# Linear-to-parabolic growth through a porous immersion layer

**Problem.** A substrate metal S is immersed in a solution that contains ions of a nobler metal N. The substrate dissolves, and N deposits in its place as a porous layer. The dissolved substrate ions must escape through the pores and then through a boundary layer of liquid, and this escape limits the rate. Derive the layer thickness $h$ as a function of the immersion time $t$. Find the limiting laws, the crossover between them and the conditions under which the premises are consistent with the result. Evaluate the result for a model of immersion gold on nickel.

## 1. Premises and conventions

The coordinate $z$ is normal to the planar substrate. The underside of the deposit lies at $z=0$, its outer face at $z=h(t)$, and the edge of the boundary layer at $z=h+d$. Fluxes and current densities refer to unit geometric area, metal and pores together. The flux $J$ of substrate ions is counted in moles per unit area and time, and is positive toward the bath. Concentrations are moles per unit volume of liquid.

**P1. Reactions.** S dissolves with valence $m$, and N deposits from valence $n$. For a complexed ion, the valence is the oxidation number of its metal atom. Substrate and deposit are in electronic contact. There is no other electrode reaction, no external current and no accumulation of charge.

**P2. Layer.** Growth starts from $h=0$ at $t=0$. New metal is added at the outer face, and the underside stays at $z=0$. The pores are identical liquid-filled channels of uniform cross-section that cross the whole layer. Their volume fraction $\phi$, with $0<\phi<1$, and their length per unit depth $\xi\ge 1$ are independent of depth and time.

**P3. Source.** The reactions hold the concentration of substrate ions at a constant value $c_s$ at $z=0$ and in any cavity that dissolution leaves beneath the layer. Ions are thus replaced as fast as they leave, which is the meaning of a rate limited by escape.

**P4. Boundary layer.** A stagnant film of constant thickness $d$ covers the outer face. The concentration in it is uniform in each plane parallel to the substrate, and at $z=h$ it equals the concentration $c_m$ in the pore mouths. Beyond the film, the bath is well mixed and is kept free of substrate ions.

**P5. Transport.** Substrate ions move by Fick's law, with the same constant diffusion coefficient $D$ in the pores and in the film. The model contains no migration and no convection in these regions, and the ions are neither produced nor consumed on the way.

**P6. Quasi-steady state.** At each instant the concentration profile is the steady profile that belongs to the current thickness $h$.

## 2. From the escaping flux to the growth rate

**Electron balance.** The two half-reactions are

$$\mathrm{S}\rightarrow \mathrm{S}^{m+}+m\,e^-,\qquad \mathrm{N}^{n+}+n\,e^-\rightarrow \mathrm{N}.$$

By P5 and P6, substrate ions leave at the rate at which they are formed. Dissolution therefore releases $mJ$ moles of electrons per unit area and time. If $J_N$ is the number of moles of N deposited per unit area and time, deposition consumes $nJ_N$. By P1 the two amounts are equal:

$$J_N=\frac{m}{n}\,J. \tag{1}$$

The overall reaction is accordingly

$$n\,\mathrm{S}+m\,\mathrm{N}^{n+}\rightarrow n\,\mathrm{S}^{m+}+m\,\mathrm{N},$$

with the charge $mn$ on each side. The anodic and cathodic current densities have the common magnitude $i=mFJ=nFJ_N$, where $F$ is the Faraday constant.

**Volume balance.** Let $V_0$ be the molar volume of the pore-free metal N. Unit area of the layer contains the metal volume $(1-\phi)h$, which is $(1-\phi)h/V_0$ moles. Define $V_N$ as the volume of layer per mole of deposit, pores included:

$$V_N=\frac{V_0}{1-\phi}. \tag{2}$$

Unit area then holds $h/V_N$ moles of N. The time derivative of this amount is $J_N$, and $V_N$ is constant by P2. With (1),

$$\frac{dh}{dt}=V_NJ_N=\frac{mV_N}{n}\,J. \tag{3}$$

## 3. The flux at a given thickness

**Through the pores.** Let there be $\nu$ channels per unit area, each of cross-section $a$. Each has the length $\xi h$, so the pore volume per unit area is $\nu a\xi h$. Division by $h$ gives the volume fraction

$$\phi=\nu a\xi.$$

Let $s$ be the distance along a channel. In the steady state the same molar flow $-Da\,dc/ds$ passes every cross-section. Since $D$ and $a$ are constant, the concentration falls linearly from $c_s$ at the base to $c_m$ at the mouth. One channel therefore carries $Da(c_s-c_m)/(\xi h)$. Multiplying by $\nu$ and using $\nu a=\phi/\xi$ gives

$$J=pD\,\frac{c_s-c_m}{h},\qquad p\equiv\frac{\phi}{\xi^2}. \tag{4}$$

This defines the effective porosity $p$. One factor $1/\xi$ arises because a longer channel has a smaller gradient. The other arises because, at a given pore volume, longer channels have a smaller total cross-section. By P2, $p$ is constant and $0<p\le\phi$. For straight pores normal to the substrate, $\xi=1$ and $p=\phi$.

**Through the boundary layer.** By P4 the film conducts over the whole geometric area. Its steady profile is also linear, falling from $c_m$ at $z=h$ to zero at $z=h+d$. Hence

$$J=D\,\frac{c_m}{d}. \tag{5}$$

**The two steps in series.** No ions accumulate at the pore mouths, so (4) and (5) describe the same flux. Solve each for its concentration drop:

$$c_s-c_m=\frac{Jh}{pD},\qquad c_m=\frac{Jd}{D}.$$

Adding these equations eliminates $c_m$ and gives

$$J=\frac{c_s}{R}=\frac{Dc_s}{d+h/p},\qquad R\equiv\frac{d}{D}+\frac{h}{pD}. \tag{6}$$

The transport resistance $R$ is the sum of a constant film resistance and a pore resistance proportional to $h$. A porous layer of thickness $h$ resists diffusion as much as a film of free liquid of thickness $h/p$. Substituting (6) into (5) gives the concentration at the mouths:

$$c_m=c_s\,\frac{d}{d+h/p}. \tag{7}$$

## 4. The growth law

Insert the flux (6) into the volume balance (3):

$$\frac{dh}{dt}=\frac{K}{d+h/p},\qquad K\equiv\frac{mV_N}{n}\,Dc_s. \tag{8}$$

The product $V_Nc_s$ is a pure number, so $K$ has the dimension of a diffusion coefficient. By P2 to P5, the quantities $K$, $d$ and $p$ are all constant. The variables can therefore be separated, and the integration starts from $h=0$ at $t=0$:

$$\int_0^h\left(d+\frac{h'}{p}\right)dh'=\int_0^t K\,dt'.$$

The left side is $dh+h^2/(2p)$, where $dh$ now denotes the product of $d$ and $h$, and the right side is $Kt$. The growth law is

$$\boxed{\;\frac{h^2}{2p}+d\,h=\frac{mV_N}{n}\,D\,c_s\,t\;} \tag{9}$$

Each term has the dimension of an area. The law holds under P1 to P6, with $h$ the geometric thickness, $V_N$ defined by (2) and $p$ defined by (4).

**Explicit form.** Multiply (9) by $2p$ and add $p^2d^2$ to both sides to complete the square:

$$(h+pd)^2=p^2d^2+2pKt.$$

The negative square root would give $h=-2pd$ at $t=0$, contrary to P2. The positive root gives

$$h(t)=\sqrt{p^2d^2+2pKt}-pd. \tag{10}$$

This vanishes at $t=0$. Its derivative is $pK/(h+pd)$, which is the right side of (8).

**Reduced form.** Define a thickness scale, a time scale and the corresponding reduced variables:

$$h_c=pd,\qquad \tau=\frac{pd^2}{K},\qquad x=\frac{h}{h_c},\qquad \theta=\frac{t}{\tau}. \tag{11}$$

By (6), $x$ is the ratio of the pore resistance to the film resistance. Dividing (9) by $pd^2$ removes all parameters:

$$\frac{x^2}{2}+x=\theta,\qquad x=\sqrt{1+2\theta}-1. \tag{12}$$

Since $d+h/p=d(1+x)$, equations (6) and (7) become

$$\frac{J}{J_0}=\frac{c_m}{c_s}=\frac{1}{1+x}=\frac{1}{\sqrt{1+2\theta}},\qquad J_0=\frac{Dc_s}{d}. \tag{13}$$

The growth rate and the current density are proportional to $J$, so they fall by the same factor.

**Check of the material balance.** Integrating (13) gives the amount of substrate dissolved per unit area:

$$\int_0^tJ\,dt'=J_0\tau\left(\sqrt{1+2\theta}-1\right)=J_0\tau x=\frac{n}{m}\,\frac{h}{V_N}. \tag{14}$$

The last step uses $J_0\tau=npd/(mV_N)$, which follows from (8), (11) and (13). The result is $n/m$ times the amount deposited, as the overall reaction requires.

## 5. The two limits and the crossover

Keeping one term at a time on the left of (9) defines two comparison laws:

$$h_{\mathrm{lin}}=\frac{K}{d}\,t,\qquad h_{\mathrm{par}}=\sqrt{2pKt}. \tag{15}$$

For $t>0$, division of (9) by $Kt$ gives

$$\frac{h}{h_{\mathrm{lin}}}+\left(\frac{h}{h_{\mathrm{par}}}\right)^2=1.$$

Both terms are positive, so each is less than one. The thickness thus lies below both comparison laws. In reduced variables these laws read $h_{\mathrm{lin}}/h_c=\theta$ and $h_{\mathrm{par}}/h_c=\sqrt{2\theta}$. Replacing $\theta$ by $x+x^2/2$ and dividing by $x$ yields

$$\frac{h_{\mathrm{lin}}}{h}=1+\frac{x}{2},\qquad \frac{h_{\mathrm{par}}}{h}=\sqrt{1+\frac{2}{x}}. \tag{16}$$

**Thin layer, $h\ll pd$.** The first ratio in (16) tends to one, and growth is linear in time with the rate

$$v_0=\frac{K}{d}=\frac{mV_N}{n}\,\frac{Dc_s}{d}.$$

By (7), $c_m$ approaches $c_s$, so the concentration drop lies across the film. The film resistance does not change as the layer grows, and hence the rate is constant in this limit. The expansion of (12) for small $\theta$ is $x=\theta-\theta^2/2+\dots$, whose second term is the first slowing caused by the pores.

**Thick layer, $h\gg pd$.** The second ratio in (16) tends to one, and growth is parabolic:

$$h^2\simeq k_pt,\qquad k_p=2pK=\frac{2mV_N}{n}\,pDc_s.$$

Now $c_m$ approaches zero, so the concentration drop lies across the pores. Their resistance is proportional to $h$, the rate is proportional to $1/h$, and $d$ is absent from $k_p$. Although the ratio $h_{\mathrm{par}}/h$ tends to one, the difference does not vanish. From (12),

$$\frac{h_{\mathrm{par}}-h}{h_c}=1-\frac{1}{\sqrt{1+2\theta}+\sqrt{2\theta}},$$

so that $h_{\mathrm{par}}-h$ tends to $pd$ at long times.

**Ranges of the two laws.** Require that a comparison law exceed $h$ by no more than a fraction $\delta$ of $h$. Setting each ratio in (16) at or below $1+\delta$ and solving for $x$ gives

$$x\le 2\delta\quad\text{(linear)},\qquad x\ge\frac{2}{\delta(2+\delta)}\quad\text{(parabolic)}. \tag{17}$$

**Crossover.** We define the crossover as the point at which the two resistances are equal, $x=1$. By (12) it occurs at

$$h=h_c=pd,\qquad t_c=\frac32\,\tau=\frac{3pd^2}{2K}. \tag{18}$$

By (13), the rate there is half the initial rate, and $c_m=c_s/2$. The crossover thickness is fixed by $p$ and $d$, whereas the crossover time also depends on $K$.

The two terms on the left of (9) become equal later, at $x=2$ and $t=4\tau$. The reason is that the quadratic term contains the pore resistance averaged over the thickness already grown, which is half its current value. The two comparison curves (15) intersect at $\theta=\sqrt{2\theta}$, that is, at $t=2\tau$.

**Local growth exponent.** Differentiating (12) gives $dx/d\theta=1/(1+x)$. The slope of $\ln h$ against $\ln t$ is therefore

$$\beta=\frac{\theta}{x}\,\frac{dx}{d\theta}=\frac{2+x}{2(1+x)}=\frac12+\frac{1}{2(1+x)}. \tag{19}$$

It falls monotonically from 1 at $x=0$, through 3/4 at the crossover, toward 1/2 as $x\to\infty$.

## 6. Dependence on the parameters

Differentiate (9) at fixed time with respect to one of $d$, $p$ and $K$, holding the other two fixed:

$$\left(d+\frac hp\right)\frac{\partial h}{\partial d}=-h,\qquad \left(d+\frac hp\right)\frac{\partial h}{\partial p}=\frac{h^2}{2p^2},\qquad \left(d+\frac hp\right)\frac{\partial h}{\partial K}=t.$$

With $d+h/p=d(1+x)$, these become

$$\frac{\partial\ln h}{\partial\ln d}=-\frac{1}{1+x},\qquad \frac{\partial\ln h}{\partial\ln p}=\frac{x}{2(1+x)},\qquad \frac{\partial\ln h}{\partial\ln K}=\beta. \tag{20}$$

In the thin limit the thickness is inversely proportional to $d$ and, at fixed $K$, independent of $p$. In the thick limit it is independent of $d$ and proportional to $\sqrt p$. A given small fractional change in the film thickness thus has less relative effect on the deposit the further growth has proceeded.

Dividing (9) by $Kh$ puts the law in straight-line form:

$$\frac th=A+Bh,\qquad A=\frac dK,\qquad B=\frac{1}{2pK}. \tag{21}$$

The intercept and the slope give $v_0=1/A$, $k_p=1/B$ and $h_c=A/(2B)$. Both $A$ and $B$ are unchanged when $d$ and $K$ are multiplied by a common factor and $p$ is divided by it. A record of thickness against time therefore determines the product $pd$, and one of $p$, $d$ and $K$ must be known independently to find the other two.

## 7. Consistency of the premises

### Relaxation of the concentration profile

P6 requires the profile to relax in a time much shorter than that over which growth changes the flux. To bound the relaxation time, hold $h$ fixed and let $u(z,t)$ be the deviation of the concentration from its steady profile. By P3 and P4, $u$ vanishes at $z=0$ and at $z=L\equiv h+d$.

In a channel, $s=\xi z$, so the diffusion equation reads $u_t=(D/\xi^2)u_{zz}$, where the subscripts $t$ and $z$ denote partial derivatives. After multiplication by $\phi$, it can be combined with the equation for the film as

$$w\,u_t=(k\,u_z)_z.$$

Here $w=\phi$ and $k=pD$ in the layer, while $w=1$ and $k=D$ in the film. Both $u$ and $ku_z$ are continuous at $z=h$. Define

$$E=\int_0^Lw\,u^2\,dz,\qquad G=\int_0^Lk\,u_z^2\,dz.$$

Multiply the diffusion equation by $2u$ and integrate by parts. The boundary terms vanish, which leaves $dE/dt=-2G$.

Let $r(z)=\int_0^z dz'/k$ be the resistance between the base and the height $z$, so that $r(L)=R$. The value $u(z)$ is the integral of $u_z$ from either end. The Cauchy–Schwarz inequality, applied to each of these integrals, gives

$$u^2\le r\int_0^zk\,u_z^2\,dz',\qquad u^2\le(R-r)\int_z^Lk\,u_z^2\,dz'.$$

Divide by $r$ and by $R-r$ respectively, and add:

$$G\ge u^2\left(\frac1r+\frac{1}{R-r}\right)\ge\frac{4u^2}{R}.$$

The last step holds because $r(R-r)\le R^2/4$. Now multiply by $w$ and integrate over $z$, using $\int_0^Lw\,dz=d+\phi h$. The result is

$$E\le t_rG,\qquad t_r\equiv\frac{R\,(d+\phi h)}{4}. \tag{22}$$

It follows that $dE/dt\le-2E/t_r$. The size $\sqrt E$ of any deviation therefore decays at least as fast as $e^{-t/t_r}$. At $h=0$ the bound is $t_r=d^2/(4D)$, so a deviation present at immersion has decayed for $t\gg d^2/(4D)$.

By (6) and (7), both $J$ and $c_m$ are proportional to $1/R$. Growth changes them on the time scale

$$t_g=\frac{R}{dR/dt}=\frac{p\,(d+h/p)^2}{K},$$

where (8) has been used for the growth rate. Introduce the pure number $\varepsilon=K/D=mV_Nc_s/n$. Then

$$\frac{t_r}{t_g}=\frac{\varepsilon}{4p}\,\frac{d+\phi h}{d+h/p}\le\frac{\varepsilon}{4p}, \tag{23}$$

because $\phi<1<1/p$. The condition $\varepsilon\ll4p$ is thus sufficient for this separation of time scales at every thickness.

### Supply of the depositing ions

The ions of N must arrive at the rate (1). Suppose that they cross the same film by steady diffusion, with diffusion coefficient $D_N$, from a bath concentration $c_N$. They are consumed at the outer face, so they do not pass through the pores. Their concentration there is lower than $c_N$ by $J_Nd/D_N$. With (1) and (13), the fractional depletion is

$$\eta=\frac{J_Nd}{D_Nc_N}=\frac{\eta_0}{1+x},\qquad \eta_0=\frac mn\,\frac{Dc_s}{D_Nc_N}. \tag{24}$$

The depletion is greatest at the start. A positive concentration at the outer face requires $\eta_0<1$. When $\eta_0\ll1$, that concentration stays close to $c_N$ throughout growth.

## 8. Numerical illustration: immersion gold on nickel

Take gold as N and nickel as S, with a given porosity of 1 percent, that is, $\phi=$ 0.01. The other parameters are assumed round values, so the results below are those of the model.

| Assumed parameter | Value |
|---|---|
| Valence of the substrate, $m$ | 2 |
| Valence of the deposit, $n$ | 1 |
| Channel length per unit depth, $\xi$ | 1 |
| Molar volume of the pore-free deposit, $V_0$ | 10 cm³/mol |
| Diffusion coefficient of substrate ions, $D$ | 10⁻⁹ m²/s |
| Surface concentration, $c_s$ | 0.1 mol/m³ |
| Boundary-layer thickness, $d$ | 10 µm |
| Diffusion coefficient of depositing ions, $D_N$ | 10⁻⁹ m²/s |
| Bath concentration of depositing ions, $c_N$ | 10 mol/m³ |

With these valences the reaction is $\mathrm{Ni}+2\,\mathrm{Au}^{+}\rightarrow\mathrm{Ni}^{2+}+2\,\mathrm{Au}$, and each escaping nickel ion corresponds to two gold atoms deposited.

**Constants of the growth law.** Equation (4) gives $p=$ 0.0100, and (2) gives $V_N=$ 10.1 cm³/mol. From (8), $K=$ 2.02 × 10⁻¹⁵ m²/s. The initial growth rate is $v_0=$ 0.202 nm/s, with an initial current density $mFJ_0=$ 1.93 A/m². The parabolic constant is $k_p=$ 40.4 nm²/s.

**Crossover.** From (11) and (18), $h_c=$ 100 nm, $\tau=$ 495 s and $t_c=$ 742.5 s.

**Consistency.** The relaxation bound at immersion is $d^2/(4D)=$ 0.025 s, more than a thousand times shorter than the shortest time tabulated below. The number $\varepsilon$ is 2.02 × 10⁻⁶, so (23) limits $t_r/t_g$ to 5.05 × 10⁻⁵. By (24), the depletion of gold ions at the outer face is at most 2 percent. Both conditions of Section 7 are met.

**Thickness against time.** Equations (10), (15), (13) and (19) give the following values.

| $t$ (s) | $h$ (nm) | $h_{\mathrm{lin}}$ (nm) | $h_{\mathrm{par}}$ (nm) | $J/J_0$ | $\beta$ |
|---|---|---|---|---|---|
| 60 | 11.5 | 12.1 | 49.2 | 0.897 | 0.949 |
| 600 | 85.0 | 121.2 | 155.7 | 0.540 | 0.770 |
| 1800 | 187.6 | 363.6 | 269.7 | 0.348 | 0.674 |
| 7200 | 448.6 | 1454.5 | 539.4 | 0.182 | 0.591 |
| 36000 | 1110.2 | 7272.7 | 1206.0 | 0.083 | 0.541 |

For a tolerance $\delta=$ 0.1, equation (17) admits the linear law up to 20 nm, reached at 109 s. It admits the parabolic law from 952 nm, reached at 2.72 × 10⁴ s. The first row lies in the linear range, the last row lies in the parabolic range, and the three rows between lie in neither.

The plot below shows the thickness (10) and the two comparison laws (15) against time on logarithmic axes, for $p=$ 0.0100, $d=$ 10 µm and $K=$ 2.02 × 10⁻¹⁵ m²/s. The thickness lies below both straight lines, following the linear law at short times and approaching the parabolic law at long times. Its slope $\beta$ falls gradually from 1 toward 1/2, and at the crossover, $t_c=$ 742.5 s and $h_c=$ 100 nm, neither law is a good approximation.

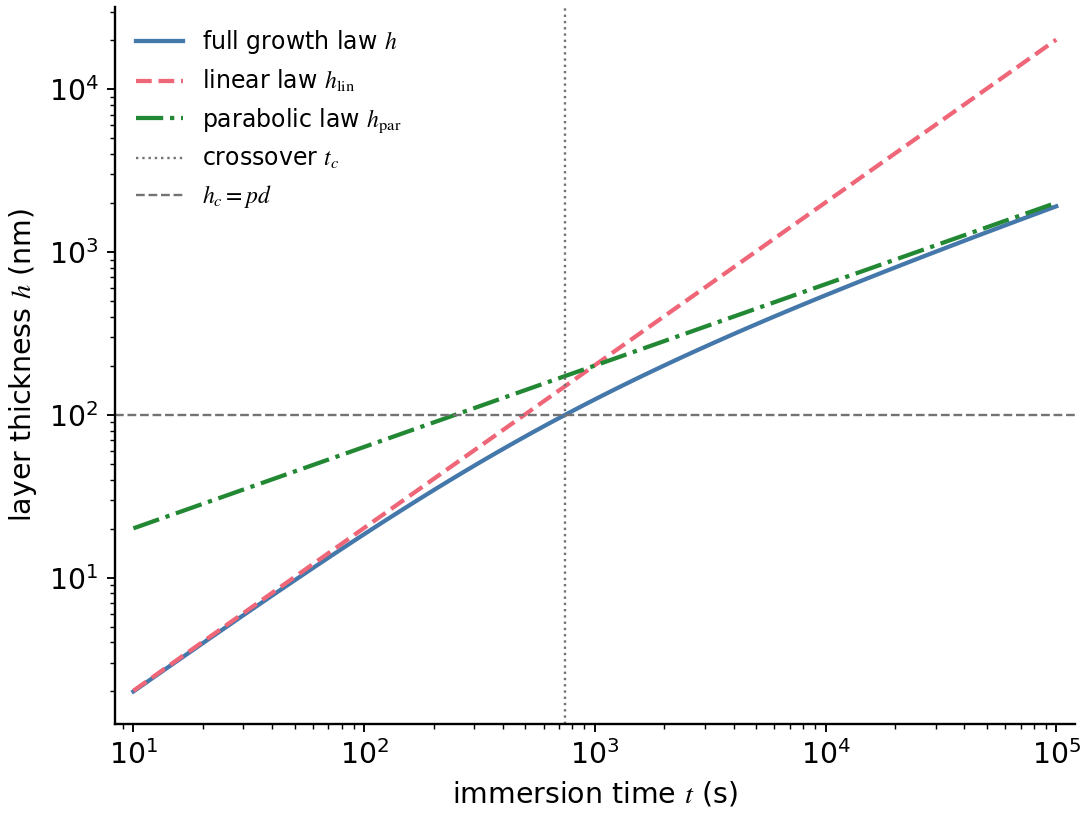

**The second row in detail.** At $t=$ 600 s the reduced time is $\theta=$ 1.21, and (12) gives $x=$ 0.850. Substitution into (9) gives the quadratic term as 0.362 µm² and the linear term as 0.850 µm². Their sum equals $Kt=$ 1.212 µm².

By then the layer holds 0.00842 mol/m² of gold, and by (14) the substrate has lost 0.00421 mol/m² of nickel. The pores account for the fraction $x/(1+x)=$ 0.460 of the transport resistance. By (20), the logarithmic sensitivities of the thickness are −0.540 to $d$ and 0.230 to $p$.

After 600 s the model gold layer is therefore **85.0 nm** thick. The linear law exceeds this thickness by 43 percent, and the parabolic law exceeds it by 83 percent.